\section*{Band gap and metallicity rule of carbon nanotubes}

\subsection*{Question}

A single-wall carbon nanotube with indices $(n,m)$ and diameter $d$ is described by the nearest-neighbour tight-binding model, with hopping energy $\gamma_0$ and bond length $a_{\mathrm{CC}}$.

(a) Find the bands of the flat sheet, the points where they touch, and their form near these points. (b) Find the wave vectors allowed on the tube. (c) Show that the tube is metallic if and only if $n-m$ is a multiple of 3. (d) Show that otherwise the gap is approximately $2\gamma_0a_{\mathrm{CC}}/d$, and bound the error. (e) Evaluate the gap of a $(10,0)$ zigzag tube.

\subsection*{Premises and conventions}

\textbf{P1 (lattice).} The flat sheet is a perfect honeycomb lattice with bond length $a_{\mathrm{CC}}$, primitive vectors $\mathbf a_1$ and $\mathbf a_2$ at an angle $\pi/3$ to each other, and two atoms, A and B, in each cell.

\textbf{P2 (rolling).} The $(n,m)$ tube is the sheet rolled without stretching into an infinitely long cylinder, so that points differing by the chiral vector $\mathbf C=n\mathbf a_1+m\mathbf a_2$ coincide. The indices are integers with $n\ge3$ and $0\le m\le n$. Lengths are measured in the unrolled sheet.

\textbf{P3 (Hamiltonian).} Each atom carries one $\pi$ orbital, and these orbitals are orthonormal. Their common on-site energy is the zero of energy. The matrix element between nearest neighbours is $-\gamma_0$, with $\gamma_0>0$, and all other matrix elements vanish. Rolling leaves these matrix elements unchanged.

\textbf{P4 (filling).} The electrons are independent, each orbital state holds two of opposite spin, and there is one electron per atom. No external field is applied.

The gap $E_g$ is the distance from the top of the filled states to the bottom of the empty states in the ground state. A tube is called metallic if $E_g=0$ and the density of states at the Fermi level is nonzero, and semiconducting if $E_g>0$.

\subsection*{(a) Bands of the flat sheet}

\textbf{Step 1. Geometry.} Choose Cartesian axes in the sheet such that
\begin{equation}
\mathbf a_1=a_{\mathrm{CC}}\left(\frac32,\frac{\sqrt3}{2}\right),\qquad
\mathbf a_2=a_{\mathrm{CC}}\left(\frac32,-\frac{\sqrt3}{2}\right).
\label{eq:basis}
\end{equation}
Then $|\mathbf a_1|^2=|\mathbf a_2|^2=3a_{\mathrm{CC}}^2$ and $\mathbf a_1\cdot\mathbf a_2=\frac32a_{\mathrm{CC}}^2$. The A atoms occupy the lattice points. The three bonds from an A atom to its B neighbours are
\begin{equation}
\boldsymbol\delta_j=a_{\mathrm{CC}}(\cos\alpha_j,\sin\alpha_j),\qquad
\alpha_1=0,\quad\alpha_2=-\frac{2\pi}{3},\quad\alpha_3=\frac{2\pi}{3}.
\label{eq:bonds}
\end{equation}
Comparison with \eqref{eq:basis} gives $\boldsymbol\delta_2=\boldsymbol\delta_1-\mathbf a_1$ and $\boldsymbol\delta_3=\boldsymbol\delta_1-\mathbf a_2$. The bonds from a B atom to its A neighbours are $-\boldsymbol\delta_j$. A reciprocal lattice vector $\mathbf G$ is defined by $\mathbf G\cdot\mathbf a_1=2\pi g_1$ and $\mathbf G\cdot\mathbf a_2=2\pi g_2$, with integers $g_1$ and $g_2$.

\textbf{Step 2. Eigenvalues.} Let $\psi(\mathbf r)$ be the amplitude on the atom at $\mathbf r$. By P3 the Schr\"odinger equation is
\begin{equation}
E\,\psi(\mathbf r)=-\gamma_0\sum_{j=1}^{3}\psi(\mathbf r\pm\boldsymbol\delta_j),
\label{eq:schr}
\end{equation}
with the upper sign on A atoms and the lower sign on B atoms. The Hamiltonian is invariant under lattice translations, so by Bloch's theorem we may take $\psi=c_Ae^{i\mathbf k\cdot\mathbf r}$ on A atoms and $\psi=c_Be^{i\mathbf k\cdot\mathbf r}$ on B atoms. Substituting and cancelling $e^{i\mathbf k\cdot\mathbf r}$ gives
\begin{equation}
-\gamma_0\begin{pmatrix}0&f\\ f^*&0\end{pmatrix}
\begin{pmatrix}c_A\\ c_B\end{pmatrix}
=E\begin{pmatrix}c_A\\ c_B\end{pmatrix},\qquad
f(\mathbf k)=\sum_{j=1}^{3}e^{i\mathbf k\cdot\boldsymbol\delta_j}.
\label{eq:bloch}
\end{equation}
A nonzero solution requires $E^2-\gamma_0^2|f|^2=0$, so there are two bands,
\begin{equation}
E_\pm(\mathbf k)=\pm\gamma_0|f(\mathbf k)|.
\label{eq:bands}
\end{equation}
Introduce the phases $\theta_1=\mathbf k\cdot\mathbf a_1$ and $\theta_2=\mathbf k\cdot\mathbf a_2$. The relations between the bonds in Step 1 give
\begin{equation}
f=e^{i\mathbf k\cdot\boldsymbol\delta_1}\,\Phi,\qquad
\Phi=1+e^{-i\theta_1}+e^{-i\theta_2},
\label{eq:phi}
\end{equation}
and multiplication by the complex conjugate gives
\begin{equation}
|f|^2=|\Phi|^2=3+2\cos\theta_1+2\cos\theta_2+2\cos(\theta_1-\theta_2).
\label{eq:modulus}
\end{equation}
This expression is even in $\mathbf k$ and has period $2\pi$ in each phase. Hence
\begin{equation}
|f(-\mathbf k)|=|f(\mathbf k)|=|f(\mathbf k+\mathbf G)|.
\label{eq:symmetry}
\end{equation}
The wave vectors $\mathbf k$ and $\mathbf k+\mathbf G$ label the same states, because the factor $e^{i\mathbf G\cdot\mathbf r}$ is constant on each sublattice and can be absorbed into $c_A$ and $c_B$.

\textbf{Step 3. Points where the bands touch.} By \eqref{eq:bands} the bands touch where $\Phi=0$, that is, where $1+e^{-i\theta_1}=-e^{-i\theta_2}$. The squared modulus of this condition is $2+2\cos\theta_1=1$, so $\theta_1=\pm2\pi/3$ modulo $2\pi$. The three cube roots of unity add to zero, so the condition then becomes $e^{-i\theta_2}=e^{\pm2\pi i/3}$. The complete set of solutions is therefore
\begin{equation}
(\theta_1,\theta_2)=s\left(\frac{2\pi}{3},-\frac{2\pi}{3}\right)\pmod{2\pi},\qquad s=\pm1.
\label{eq:zerophases}
\end{equation}
With \eqref{eq:basis}, these zeros of $f$ lie at
\begin{equation}
\mathbf k_0=s\mathbf K+\mathbf G,\qquad
\mathbf K=\left(0,\frac{4\pi}{3\sqrt3\,a_{\mathrm{CC}}}\right).
\label{eq:zeros}
\end{equation}
The zeros form a discrete set. Two of them, $\mathbf K$ and $-\mathbf K$, are inequivalent, and every other zero differs from one of these by a reciprocal lattice vector.

\textbf{Step 4. The bands near a zero.} Write $\mathbf k=\mathbf K+\mathbf q$ with $\mathbf q=q(\cos\varphi,\sin\varphi)$, and put $\xi=qa_{\mathrm{CC}}$. Equations \eqref{eq:bonds} and \eqref{eq:zeros} give $\mathbf K\cdot\boldsymbol\delta_j=\alpha_j$ and $\mathbf q\cdot\boldsymbol\delta_j=\xi\cos(\varphi-\alpha_j)$, so
\begin{equation}
f(\mathbf K+\mathbf q)=\sum_{j=1}^{3}e^{i\alpha_j}\,e^{i\xi\cos(\varphi-\alpha_j)}.
\label{eq:nearK}
\end{equation}
For real $y$, Taylor's theorem gives $e^{iy}=1+iy+r(y)$ with $|r(y)|\le y^2/2$, since the second derivative of $e^{iy}$ has modulus 1. We apply this to each term of \eqref{eq:nearK}. Both $e^{i\alpha_j}$ and $e^{2i\alpha_j}$ run through the cube roots of unity, so both sum to zero. The term of order zero therefore vanishes. The first-order term and the remainder involve the sums
\begin{equation}
\sum_je^{i\alpha_j}\cos(\varphi-\alpha_j)
=\frac12\sum_j\left(e^{i\varphi}+e^{-i\varphi}e^{2i\alpha_j}\right)=\frac32e^{i\varphi},
\end{equation}
\begin{equation}
\sum_j\cos^2(\varphi-\alpha_j)
=\frac12\sum_j\left[1+\cos(2\varphi-2\alpha_j)\right]=\frac32.
\end{equation}
It follows that $f=\frac32i\xi e^{i\varphi}+\mathcal R$ with $|\mathcal R|\le\frac34\xi^2$. The triangle inequality then gives, for every $\xi\ge0$ and every direction,
\begin{equation}
\frac32\xi-\frac34\xi^2\;\le\;|f|\;\le\;\frac32\xi+\frac34\xi^2.
\label{eq:conebound}
\end{equation}
By \eqref{eq:symmetry}, $|f(s\mathbf K+\mathbf G+\mathbf q)|=|f(\mathbf K+s\mathbf q)|$, so \eqref{eq:conebound} holds with $q$ measured from any zero. To first order in $\xi$ the bands near each zero are the cones
\begin{equation}
E_\pm=\pm\hbar v\,q,\qquad \hbar v=\frac32\gamma_0a_{\mathrm{CC}},
\label{eq:cone}
\end{equation}
where the second equation defines the velocity $v$.

\subsection*{(b) Zone folding}

\textbf{Step 5. Diameter and axis.} By P2 the circumference is $|\mathbf C|$. The scalar products of Step 1 give $|\mathbf C|^2=3a_{\mathrm{CC}}^2(n^2+nm+m^2)$, so
\begin{equation}
d=\frac{|\mathbf C|}{\pi}=\frac{\sqrt3\,a_{\mathrm{CC}}}{\pi}\sqrt{n^2+nm+m^2}.
\label{eq:diameter}
\end{equation}
The lattice vector $\mathbf T=(2m+n)\mathbf a_1-(2n+m)\mathbf a_2$ satisfies
\begin{equation}
\mathbf C\cdot\mathbf T=3a_{\mathrm{CC}}^2(n^2-m^2)+\frac32a_{\mathrm{CC}}^2(2m^2-2n^2)=0.
\end{equation}
It therefore points along the axis, and the tube is periodic in that direction. The subscripts $\perp$ and $\parallel$ denote components along $\mathbf C$ and along $\mathbf T$, respectively.

\textbf{Step 6. Allowed wave vectors.} By P3 the amplitudes on the tube obey the same equation \eqref{eq:schr} as those on the sheet. By P2 the positions $\mathbf r$ and $\mathbf r+\mathbf C$ are the same atom, so $\psi(\mathbf r+\mathbf C)=\psi(\mathbf r)$. For a Bloch wave this means $e^{i\mathbf k\cdot\mathbf C}=1$, or
\begin{equation}
\mathbf k\cdot\mathbf C=n\theta_1+m\theta_2=2\pi\mu,\qquad
k_\perp=\frac{2\mu}{d},\qquad\mu\in\mathbb Z.
\label{eq:lines}
\end{equation}
The component $k_\parallel$ is unrestricted. The allowed wave vectors thus form straight lines parallel to the axis, a distance $2/d$ apart. The subbands of the tube are the bands \eqref{eq:bands} evaluated along these lines.

\textbf{Step 7. Filling and definition of the gap.} To count states, impose periodicity along the axis over a length $L$ that is a multiple of $|\mathbf T|$. The values of $k_\parallel$ are then $2\pi/L$ apart. If this length contains $N$ cells of the sheet, the discrete Fourier theorem gives $N$ inequivalent allowed wave vectors, whose waves form a complete set on each sublattice. The two bands thus supply all $2N$ orbital states of the $2N$ atoms.

By P4 there are $2N$ electrons, which fill $N$ orbital states. Since $E_-\le0\le E_+$, they fill the lower band and leave the upper band empty. The spectrum is symmetric about $E=0$, which we take as the Fermi level. In the limit $L\to\infty$,
\begin{equation}
E_g=2\gamma_0\min_{\mathbf k\ \mathrm{allowed}}|f(\mathbf k)|.
\label{eq:gapdef}
\end{equation}
The minimum is attained, because $|f|$ is continuous and periodic, and the allowed lines form a closed set with the same periodicity.

\subsection*{(c) The metallicity rule}

\textbf{Step 8. Distance from the zeros to the allowed lines.} Write the difference of the indices in the unique form
\begin{equation}
n-m=3p+\nu,\qquad p\in\mathbb Z,\qquad\nu\in\{-1,0,1\}.
\label{eq:nu}
\end{equation}
For the zero $\mathbf k_0=s\mathbf K+\mathbf G$, equation \eqref{eq:zerophases} gives
\begin{equation}
\mathbf k_0\cdot\mathbf C=2\pi\left[\frac{s(n-m)}{3}+ng_1+mg_2\right].
\end{equation}
Subtract this from \eqref{eq:lines} and divide by $|\mathbf C|=\pi d$. On the line $\mu$, the vector $\mathbf q=\mathbf k-\mathbf k_0$ has the transverse component
\begin{equation}
q_\perp=\frac2d\left(\ell-\frac{s\nu}{3}\right),\qquad
\ell=\mu-sp-ng_1-mg_2.
\label{eq:qperp}
\end{equation}
As $\mu$ runs through the integers, so does $\ell$. The distance from the zero to the line is $|q_\perp|$, which is smallest for $\ell=0$. The distance from any zero to the nearest allowed line is therefore
\begin{equation}
q_0=\frac{2|\nu|}{3d},
\label{eq:distance}
\end{equation}
the same for all zeros.

\textbf{Step 9. The criterion.} By \eqref{eq:gapdef} the gap vanishes if and only if an allowed line passes through a zero of $f$. Step 3 found all the zeros, and by \eqref{eq:distance} they lie on allowed lines if and only if $\nu=0$. For $\nu=\pm1$ the minimum in \eqref{eq:gapdef} is positive, and the tube is semiconducting.

For $\nu=0$ it remains to find the density of states. One allowed line passes through each of the two inequivalent zeros, and along it \eqref{eq:cone} gives $E_+=\hbar v|q_\parallel|$ to first order. As $\varepsilon\to0$, the states with $0<E<\varepsilon$ occupy an interval of $q_\parallel$ of length $2\varepsilon/(\hbar v)$ around each zero. The other lines stay at least $2/d$ from that zero and contribute nothing in this limit. Each interval holds $L/(2\pi)$ states per unit wave number and per spin. With two zeros and two spins, the density of states per unit length at the Fermi level is
\begin{equation}
\rho(0)=2\cdot2\cdot\frac{1}{2\pi}\cdot\frac{2}{\hbar v}
=\frac{8}{3\pi\gamma_0a_{\mathrm{CC}}}>0.
\end{equation}
Both conditions in the definition of a metallic tube are met. Hence
\begin{equation}
\boxed{\text{the $(n,m)$ tube is metallic}\iff n-m\ \text{is a multiple of 3}.}
\label{eq:rule}
\end{equation}
In particular, under P1--P4 every armchair tube $(n,n)$ is metallic, and a zigzag tube $(n,0)$ is metallic if and only if 3 divides $n$.

\subsection*{(d) The gap of a semiconducting tube}

\textbf{Step 10. Leading order.} Let $\nu=\pm1$. Inserting \eqref{eq:qperp} into the cone \eqref{eq:cone} gives the subbands near a zero,
\begin{equation}
E_{\pm,\ell}(q_\parallel)\approx\pm\frac32\gamma_0a_{\mathrm{CC}}
\sqrt{q_\parallel^2+\frac{4}{d^2}\left(\ell-\frac{s\nu}{3}\right)^2}.
\end{equation}
Their edges lie at $q_\parallel=0$, at the energies $\pm|3\ell-s\nu|\,\gamma_0a_{\mathrm{CC}}/d$. The smallest value of $|3\ell-s\nu|$ is 1, taken at $\ell=0$. The gap in the cone approximation is therefore
\begin{equation}
E_g^{(0)}=2\hbar v\,q_0=2\cdot\frac32\gamma_0a_{\mathrm{CC}}\cdot\frac{2}{3d}
=\frac{2\gamma_0a_{\mathrm{CC}}}{d}.
\label{eq:leading}
\end{equation}
The next two steps bound the difference between this value and the gap \eqref{eq:gapdef} of the full bands. They use the abbreviation $\xi_0=q_0a_{\mathrm{CC}}=2a_{\mathrm{CC}}/(3d)$.

\textbf{Step 11. Upper bound.} The foot of the perpendicular from $\mathbf K$ to the nearest allowed line is an allowed wave vector at distance $q_0$ from a zero. The minimum of $|f|$ cannot exceed the value at this point, so \eqref{eq:conebound} gives
\begin{equation}
\min_{\mathbf k\ \mathrm{allowed}}|f|\le\frac32\xi_0+\frac34\xi_0^2.
\label{eq:upper}
\end{equation}

\textbf{Step 12. Lower bound.} Let $\mathcal D$ be the set of all wave vectors whose distance from every zero is at least $q_0$. By Step 8 it contains all the allowed lines. It is closed and periodic, so $|f|$ attains a positive minimum on it. There are two cases.

If the minimum lies on the boundary of $\mathcal D$, it lies at distance $q_0$ from some zero. Then \eqref{eq:conebound} gives $|f|\ge\frac32\xi_0-\frac34\xi_0^2$.

If the minimum lies in the interior, it is a stationary point of $|\Phi|^2$ with $\Phi\ne0$. Differentiating with the help of \eqref{eq:phi} gives
\begin{equation}
\frac{\partial|\Phi|^2}{\partial\theta_1}=2\,\mathrm{Im}\left(\Phi^*e^{-i\theta_1}\right)=0,\qquad
\frac{\partial|\Phi|^2}{\partial\theta_2}=2\,\mathrm{Im}\left(\Phi^*e^{-i\theta_2}\right)=0.
\end{equation}
Both exponentials are thus real multiples of $\Phi$, and so is $1=\Phi-e^{-i\theta_1}-e^{-i\theta_2}$. Hence $\Phi$ is real, each exponential equals $\pm1$, and $|f|$ equals 1 or 3. These values exceed the bound of the first case, because
\begin{equation}
\frac32\xi_0-\frac34\xi_0^2=\frac34-\frac34(1-\xi_0)^2\le\frac34.
\end{equation}
The same bound therefore holds in both cases. Since the allowed lines lie in $\mathcal D$,
\begin{equation}
\min_{\mathbf k\ \mathrm{allowed}}|f|\ge\frac32\xi_0-\frac34\xi_0^2.
\label{eq:lower}
\end{equation}

\textbf{Step 13. Result.} Multiply \eqref{eq:upper} and \eqref{eq:lower} by $2\gamma_0$. The linear term becomes $3\gamma_0\xi_0=E_g^{(0)}$, and the ratio of the quadratic term to the linear term is $\xi_0/2=a_{\mathrm{CC}}/(3d)$. If $n-m$ is not a multiple of 3, then
\begin{equation}
\boxed{E_g=\frac{2\gamma_0a_{\mathrm{CC}}}{d}\,(1+\eta),\qquad|\eta|\le\frac{a_{\mathrm{CC}}}{3d}.}
\label{eq:result}
\end{equation}
The relative correction $\eta$ tends to zero as $d/a_{\mathrm{CC}}\to\infty$, whatever the direction of $\mathbf C$. The rule \eqref{eq:rule} and the bound \eqref{eq:result} hold for every tube that satisfies P1--P4.

\subsection*{(e) Numerical illustration: the $(10,0)$ zigzag tube}

Take the assumed model parameters $\gamma_0=2.7$~eV and $a_{\mathrm{CC}}=0.14$~nm. The numbers below are those of the model with these parameters.

\textbf{Classification and leading order.} Here $n-m=10=3\cdot3+1$, so $p=3$ and $\nu=1$, and the tube is semiconducting. Equations \eqref{eq:diameter} and \eqref{eq:leading} give
\begin{equation}
d=\frac{10\sqrt3\,a_{\mathrm{CC}}}{\pi}=0.772\ \mathrm{nm},\qquad
E_g^{(0)}=\frac{2\pi\gamma_0}{10\sqrt3}=0.979\ \mathrm{eV}.
\end{equation}
By \eqref{eq:result}, $|\eta|$ is at most 6.05\,\%, so the gap lies between 0.920~eV and 1.039~eV.

\textbf{Gap of the full bands.} For $m=0$ the condition \eqref{eq:lines} fixes $\theta_1=2\pi\mu/n$, and $\mu=0,\dots,n-1$ gives all inequivalent lines. Since $\mathbf T=-2n(\mathbf a_2-\mathbf a_1/2)$ and $|\mathbf a_2-\mathbf a_1/2|=\frac32a_{\mathrm{CC}}$, we have $\theta_2-\theta_1/2=-\frac32k_\parallel a_{\mathrm{CC}}$. In \eqref{eq:modulus} use the identities $3+2\cos\theta_1=1+4\cos^2(\theta_1/2)$ and $\cos\theta_2+\cos(\theta_1-\theta_2)=2\cos(\theta_1/2)\cos(\theta_2-\theta_1/2)$. The subbands become
\begin{equation}
E_{\pm,\mu}(k_\parallel)=\pm\gamma_0
\sqrt{1+4\cos^2\frac{\pi\mu}{n}+4\cos\frac{\pi\mu}{n}\cos\frac{3k_\parallel a_{\mathrm{CC}}}{2}}.
\end{equation}
The radicand is smallest when the last cosine has modulus 1 and makes the last term nonpositive. It is then a perfect square, and the subband edges are $\pm\gamma_0w_\mu$ with
\begin{equation}
w_\mu=\left|\,1-2\left|\cos\frac{\pi\mu}{n}\right|\,\right|.
\end{equation}
Because $w_{n-\mu}=w_\mu$, the values $\mu=0,\dots,5$ give all the edges for $n=10$:

\begin{center}
\begin{tabular}{ccc}
\hline
$\mu$ & $w_\mu$ & $\gamma_0w_\mu$ (eV)\\
\hline
0 & 1.0000 & 2.700\\
1 & 0.9021 & 2.436\\
2 & 0.6180 & 1.669\\
3 & 0.1756 & 0.474\\
4 & 0.3820 & 1.031\\
5 & 1.0000 & 2.700\\
\hline
\end{tabular}
\end{center}

The smallest edge belongs to $\mu=3$ and its partner $\mu=7$. The line $\mu=3=p$ is the line $\ell=0$ nearest to $\mathbf K$ in \eqref{eq:qperp}. The gap of the full bands is
\begin{equation}
E_g=2\gamma_0\left(2\cos\frac{3\pi}{10}-1\right)=0.948\ \mathrm{eV}.
\end{equation}

\textbf{Comparison.} Write $3\pi/10=\pi/3-u$ with $u=\pi/30$, so that $\sqrt3\,u=a_{\mathrm{CC}}/d$. Then $2\cos(\pi/3-u)-1=\sqrt3\sin u+\cos u-1=\sqrt3\,u-u^2/2+O(u^3)$. The first term reproduces $E_g^{(0)}$. The second lowers it by the fraction $u/(2\sqrt3)=a_{\mathrm{CC}}/(6d)$, which is 3.02\,\%.

The model $(10,0)$ tube is thus a semiconductor with a gap of 0.948~eV. This lies 3.20\,\% below the value $2\gamma_0a_{\mathrm{CC}}/d=0.979$~eV, within the bound of 6.05\,\%.

Step 13 is illustrated in the figure, which compares $E_g^{(0)}$ and the bounds $E_g^{(0)}[1\pm a_{\mathrm{CC}}/(3d)]$ with the gaps $2\gamma_0\min_\mu w_\mu$ of successive zigzag tubes $(n,0)$, for $\gamma_0=2.7$~eV and $a_{\mathrm{CC}}=0.14$~nm. The semiconducting tubes lie between the bounds, slightly above $E_g^{(0)}$ for $\nu=-1$ and slightly below it for $\nu=+1$, as does the $(10,0)$ tube at $d=0.772$~nm. Every third tube has $\nu=0$ and no gap, as found in Step 9.

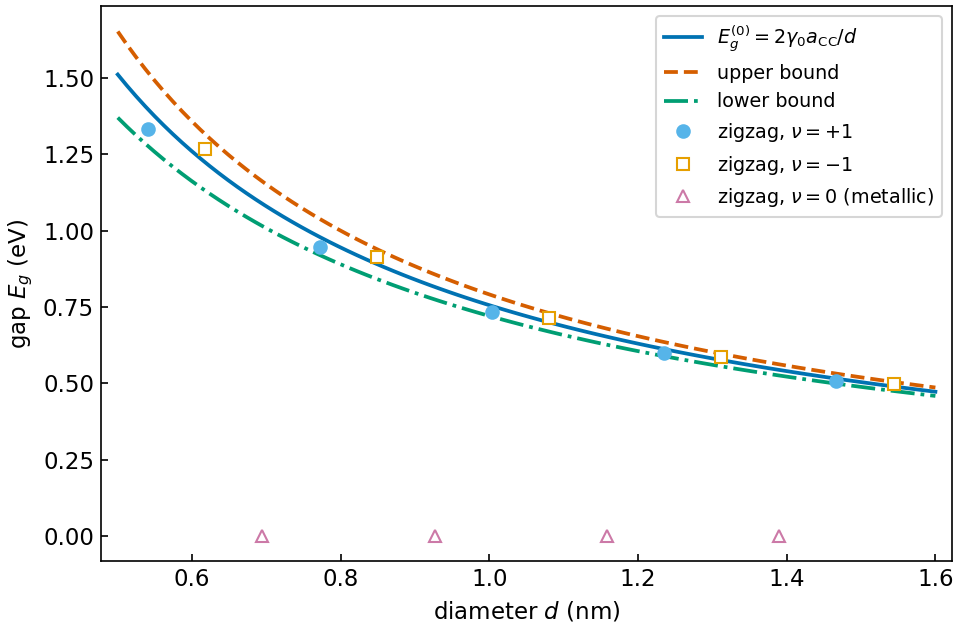

